# Contact-area and indentation-volume scaling with abrasive size and loading

## Statement

Equal spherical abrasives of diameter $d$ and mass fraction $c$ in the slurry press on a flat film. Together they carry a fixed load $p$ per unit nominal area, in equal shares and by elastic contact. Their number per unit nominal area is $n = Bc/d^3$, with $B$ independent of $c$ and $d$. Then the total contact area $\alpha$ and the total indented volume $v$, both per unit nominal area, are

$$
\alpha=\pi\left(\frac{3p}{8E^*}\right)^{2/3}\left(\frac{Bc}{d}\right)^{1/3}\propto c^{1/3}d^{-1/3},
$$

$$
v=\frac{3\pi\chi}{2}\left(\frac{3p}{8E^*}\right)^{4/3}d\left(\frac{d}{Bc}\right)^{1/3}\propto c^{-1/3}d^{4/3}.
$$

Here $E^*$ is the contact modulus and $\chi$ the film's share of the elastic compliance, both defined below. A removal rate proportional to $\alpha$ rises with abrasive loading and falls with abrasive size. A removal rate proportional to $v$ does the opposite in both respects.

## Premises and conventions

1. **Shape.** The abrasives are spheres of one diameter $d$ and radius $R=d/2$. The contact radius $a$ is small compared with $R$, so the sphere near the contact is replaced by the paraboloid of height $r^2/(2R)$, where $r$ is the distance from the contact axis.
2. **Elasticity.** Film and abrasive are isotropic and linearly elastic, with Young's moduli $E_f$, $E_s$ and Poisson ratios $\nu_f$, $\nu_s$. Each deforms near the contact as a half-space, which for the film means a thickness large compared with $a$. The contact has neither friction nor adhesion.
3. **Load sharing.** The abrasives carry the whole load $p$ per nominal area. Each carries $f=p/n$, and neighbouring contacts do not influence each other.
4. **Supply.** The load-bearing abrasives are those contained in a slurry layer of thickness $h$, called the capture thickness. It is independent of $c$ and $d$, as are the slurry density $\rho_s$ and the abrasive density $\rho_p$.
5. **Rate.** An area-controlled removal rate, in film thickness per time, is $M_A=K_A\alpha$. A volume-controlled one is $M_V=K_Vv$. The velocity $K_A$ and the frequency $K_V$ are independent of $c$ and $d$.

The compliances of the two bodies are

$$
k_f=\frac{1-\nu_f^2}{E_f},\qquad k_s=\frac{1-\nu_s^2}{E_s},
$$

and from them

$$
\frac1{E^*}=k_f+k_s,\qquad \chi=\frac{k_f}{k_f+k_s}.
$$

The indented volume of one contact is the volume between the film's original plane and its depressed surface, taken inside the contact circle. It is an elastic displacement under load. Premise 5 states how removal is tied to it.

## Proof

### Step 1: surface displacement under the contact pressure

Under premises 1 and 2, Hertz's theorem gives the contact pressure the form

$$
P(r)=P_0\sqrt{1-r^2/a^2},\qquad r\le a.
$$

The amplitude $P_0$ and the radius $a$ remain to be found. By Boussinesq's solution, a normal point force $Q$ on a half-space of compliance $k$ displaces the surface at distance $s$ by $kQ/(\pi s)$. To add the contributions at a point with $r<a$, use polar coordinates $(s,\varphi)$ centred on that point. The area element $s\,ds\,d\varphi$ cancels the factor $1/s$, which leaves

$$
u(r)=\frac{kP_0}{\pi a}\int_0^{2\pi}d\varphi\int_0^{s_1}\sqrt{g^2-2bs-s^2}\;ds,
$$

where $g^2=a^2-r^2$, $b=r\cos\varphi$, and $s_1$ is the positive zero of the radicand.

With $D^2=g^2+b^2$ and $t=s+b$, the radicand is $D^2-t^2$ and $t$ runs from $b$ to $D$. The inner integral is therefore

$$
\frac12\left[\frac{\pi}{2}D^2-bg-D^2\arcsin\frac bD\right].
$$

The last two terms are odd in $b$. Since $b$ changes sign when $\varphi$ increases by $\pi$, they cancel in the integral over the full circle. The first term gives

$$
\frac{\pi}{4}\int_0^{2\pi}\left(a^2-r^2+r^2\cos^2\varphi\right)d\varphi
=\frac{\pi^2}{4}(2a^2-r^2).
$$

Hence

$$
u(r)=\frac{\pi kP_0}{4a}(2a^2-r^2).
$$

### Step 2: contact radius, depth and load

Let $\delta$ be the approach of the two bodies, measured between points far from the contact. Inside the contact circle the displacements of film and sphere close the gap between the undeformed surfaces:

$$
u_f(r)+u_s(r)=\delta-\frac{r^2}{2R}.
$$

The same pressure acts on both bodies, so the sum on the left is the result of step 1 with $k=k_f+k_s=1/E^*$. Comparing the coefficients of $r^2$ and the constant terms gives

$$
P_0=\frac{2E^*a}{\pi R},\qquad \delta=\frac{\pi P_0a}{2E^*}=\frac{a^2}{R}.
$$

The load on one abrasive is the integral of the pressure:

$$
f=\int_0^a2\pi rP(r)\,dr=\frac{2\pi}{3}P_0a^2=\frac{4E^*a^3}{3R}.
$$

With $R=d/2$ this becomes

$$
a^3=\frac{3fd}{8E^*}.
$$

### Step 3: area and volume of one contact

The contact area is $A_1=\pi a^2$, so at fixed $d$ it grows as $f^{2/3}$.

For the volume, step 1 shows that the two displacements are in the ratio $k_f:k_s$ at every $r$. The film therefore takes the share $\chi$ of the total:

$$
u_f(r)=\chi\left(\delta-\frac{r^2}{2R}\right).
$$

Integration over the contact circle, with $\delta=a^2/R$, gives

$$
V_1=\chi\int_0^a2\pi r\left(\frac{a^2}{R}-\frac{r^2}{2R}\right)dr
=\chi\left(\frac{\pi a^4}{R}-\frac{\pi a^4}{4R}\right)
=\frac{3\pi\chi a^4}{4R}=\frac{3\pi\chi a^4}{2d}.
$$

At fixed $d$ the volume of one contact grows as $a^4$, hence as $f^{4/3}$.

### Step 4: sum over the abrasives

Insert $f=p/n$ and multiply by $n$:

$$
\alpha=n\pi\left(\frac{3pd}{8E^*n}\right)^{2/3}
=\pi\left(\frac{3p}{8E^*}\right)^{2/3}n^{1/3}d^{2/3},
$$

$$
v=\frac{3\pi\chi n}{2d}\left(\frac{3pd}{8E^*n}\right)^{4/3}
=\frac{3\pi\chi}{2}\left(\frac{3p}{8E^*}\right)^{4/3}n^{-1/3}d^{1/3}.
$$

The opposite signs of the exponents of $n$ have one origin. If a quantity grows as $f^q$ for one contact, then $n$ contacts with load $p/n$ each give a total proportional to $n\,n^{-q}=n^{1-q}$. Division of the load among more abrasives raises the total for $q=2/3$ and lowers it for $q=4/3$.

### Step 5: number of abrasives

A unit volume of slurry contains the abrasive mass $c\rho_s$, and one abrasive has the mass $\pi\rho_pd^3/6$. A layer of thickness $h$ therefore supplies, per unit nominal area,

$$
n=\frac{6\rho_shc}{\pi\rho_pd^3}=\frac{Bc}{d^3},\qquad B=\frac{6\rho_sh}{\pi\rho_p}.
$$

It follows that $n^{1/3}d^{2/3}=(Bc)^{1/3}d^{-1/3}$ and $n^{-1/3}d^{1/3}=(Bc)^{-1/3}d^{4/3}$. Inserting these in step 4 yields the two formulas of the statement. $\blacksquare$

## Consequences

**Product of the two totals.** Multiplication of the formulas removes $B$ and $c$:

$$
\alpha v=\frac{3\pi^2\chi}{2}\left(\frac{3p}{8E^*}\right)^2d.
$$

At fixed load and diameter, a change of concentration that multiplies the contact area by some factor divides the indented volume by the same factor.

**Lines of equal rate.** At fixed load, $M_A$ keeps its value if $c/d$ is constant, hence along $d\propto c$. The rate $M_V$ keeps its value if $d^4/c$ is constant, hence along $d\propto c^{1/4}$.

**Capture thickness tied to size.** Replace the constant $h$ of premise 4 by $h=\lambda d$ with constant $\lambda$. Then $n\propto c/d^2$, and step 4 gives

$$
\alpha\propto c^{1/3}d^{0},\qquad v\propto c^{-1/3}d.
$$

The exponents of $c$ stay the same, while those of $d$ depend on how the abrasives are supplied to the contact.

**Swept grooves.** The constant frequency $K_V$ in premise 5 is a separate assumption. Suppose instead that each abrasive slides at speed $U$ and removes the cross-section of its indentation along its path. The section through the contact axis has the area

$$
S_1=\chi\int_{-a}^{a}\left(\frac{a^2}{R}-\frac{x^2}{2R}\right)dx=\frac{5\chi a^3}{3R}=\frac{5\chi f}{4E^*},
$$

where the last form uses the load from step 2. The rate is then

$$
nS_1U=\frac{5\chi pU}{4E^*},
$$

which is independent of both $c$ and $d$. The volume scaling of the statement thus belongs to indentations removed at a fixed frequency, and not to grooves swept at a fixed speed.

## Numerical illustration: ceria on silicon dioxide

Consider a model of a ceria slurry on a silicon dioxide film, at concentrations of 0.25 and 2 weight percent and abrasive diameters of 100 and 200 nm. The abrasives carry 20 kPa of nominal pressure. The remaining parameters are assumed, so the results are those of the model:

| Assumed parameter | Value |
|---|---|
| film modulus $E_f$ | 70 GPa |
| film Poisson ratio $\nu_f$ | 0.2 |
| abrasive modulus $E_s$ | 200 GPa |
| abrasive Poisson ratio $\nu_s$ | 0.3 |
| abrasive density $\rho_p$ | 7 g/cm³ |
| slurry density $\rho_s$ | 1 g/cm³ |
| capture thickness $h$ | 200 nm |

The elastic constants give $E^*=$ 54.8 GPa and $\chi=$ 0.751. For each case, $n$ follows from step 5, $a$ from the load balance $p=8nE^*a^3/(3d)$, and $\delta$ from $2a^2/d$. The last two columns are totals per square micrometre of nominal area.

| $c$ (wt%) | $d$ (nm) | $n$ (1/µm²) | $a$ (nm) | $\delta$ (nm) | Contact area (nm²) | Indented volume (nm³) |
|---|---|---|---|---|---|---|
| 0.25 | 100 | 0.136 | 4.65 | 0.432 | 9.26 | 2.25 |
| 2 | 100 | 1.09 | 2.32 | 0.108 | 18.5 | 1.13 |
| 0.25 | 200 | 0.0171 | 11.7 | 1.37 | 7.35 | 5.68 |
| 2 | 200 | 0.136 | 5.86 | 0.343 | 14.7 | 2.84 |

**Effect of concentration.** The two concentrations differ by a factor of 8, whose cube root is 2. At either diameter, the step from the lower to the higher concentration doubles the contact area and halves the indented volume. An area-controlled rate doubles and a volume-controlled rate halves.

**Effect of size.** Doubling the diameter at fixed concentration multiplies the contact area by $2^{-1/3}=$ 0.794 and the indented volume by $2^{4/3}=$ 2.52.

Contact area and indented volume, each divided by its own value at 0.25 weight percent and 100 nm, are plotted against concentration for the two diameters, with the load fixed at 20 kPa and the other parameters as in the table of assumed values. The area curves rise with concentration and the volume curves fall. The larger diameter lowers the area curve and raises the volume curve.

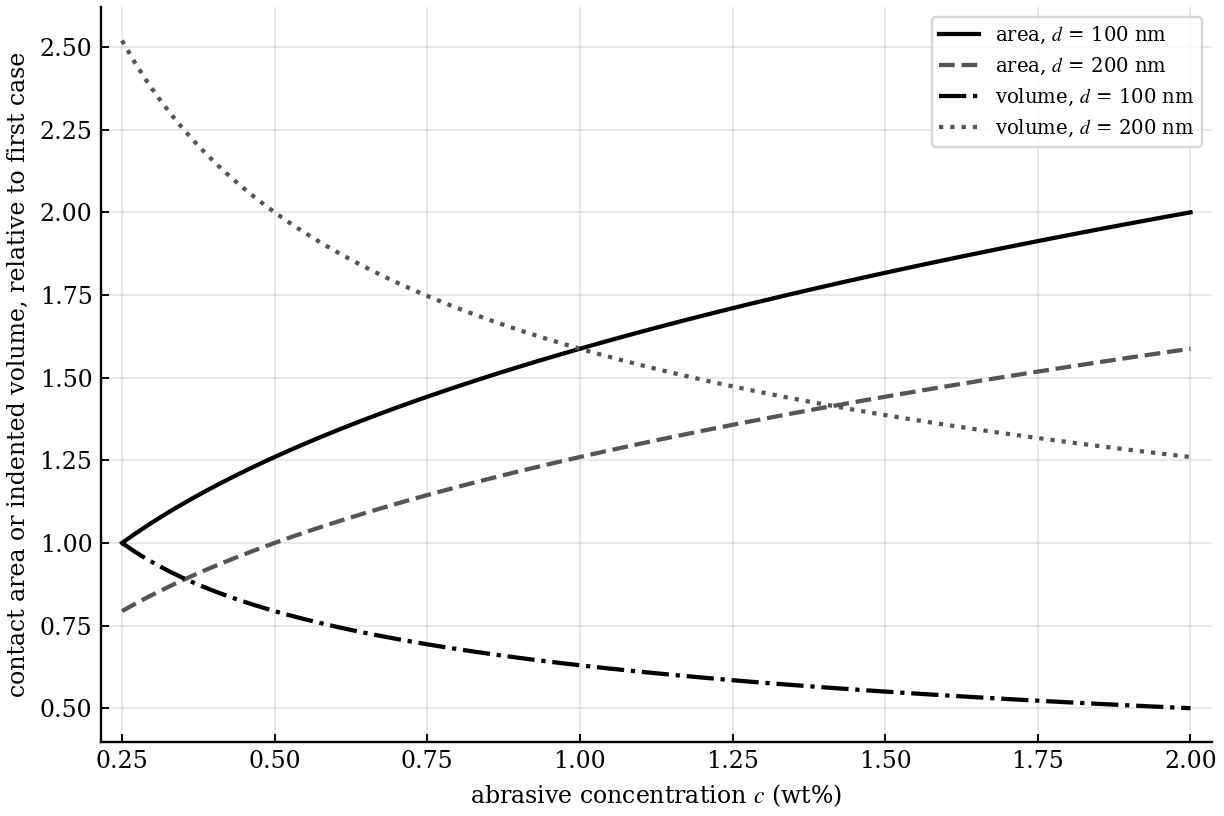

**Compensation.** Start from 100 nm abrasives at 0.25 weight percent and raise the concentration to 2 weight percent. By the rule $d\propto c^{1/4}$, the volume-controlled rate keeps its value if the diameter is raised to 168 nm.

**Check of the premises.** Steps 2 and 5 give $a/R\propto(d/c)^{1/3}$ at fixed load, so the ratio is largest for the larger abrasive at the lower concentration. There it is 0.117, and at the contact edge the height of the sphere exceeds that of the paraboloid by 0.35 percent. The peak pressure $P_0=2E^*a/(\pi R)$ is largest in the same case and equals 4.08 GPa. The elastic premise therefore requires the model film and abrasive to remain elastic under a contact with this peak pressure.